# When a fiftyfold advantage disappears

Shifting the atoms around a crystal defect can help it trap a passing positive charge. To measure this coupling in a computer model, displace the atoms slightly, see how much the trapped state has mixed with the mobile one, and divide by the step. One can step to one side only, or to both sides and take half the difference.

Two errors compete. Large steps miss the true initial slope because the response is curved. Small steps magnify numerical noise, assumed here to be at most 0.0001 in each computed overlap between states. The solid curves add the two errors at their worst.

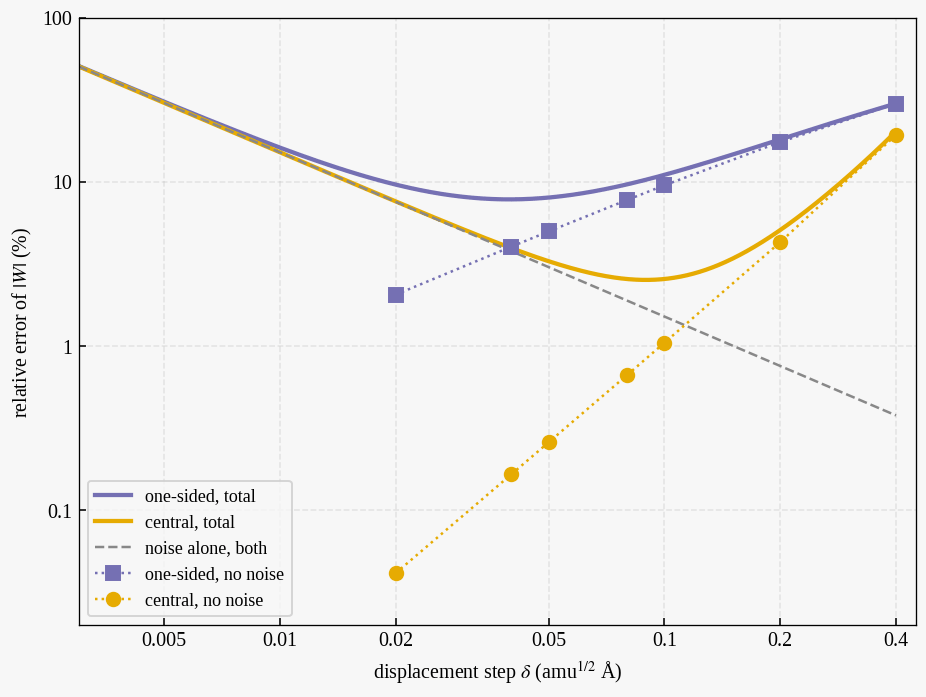

## Small steps: noise rules

Follow the vertical line at 0.02. Without noise, the yellow circle lies some fifty times below the blue square. Yet the solid curves above them are close together: noise has swallowed nearly all the benefit of stepping both ways. In the worst case, the two-sided method gains nothing against noise, since it doubles the distance but also collects two errors.

Further left, both solid curves merge with the dashed line. There, the choice of method is negligible and the noise is everything.

## Large steps: curvature rules

At 0.4 the roles are reversed. Noise contributes less than half a percent, so cleaner wavefunctions would barely help. Stepping both ways still does, but only by a factor of about one and a half.

The large gain lies in between. At 0.1, the two-sided method cuts the total error about fourfold.

Now find the lowest point of the solid yellow curve and compare the dashed and dotted yellow lines directly below it. They are not equal: noise supplies about two thirds of the error. Curvature error grows roughly as the square of the step, while noise falls only in inverse proportion to it. The best compromise therefore comes before the two lines cross, while noise is still twice as large.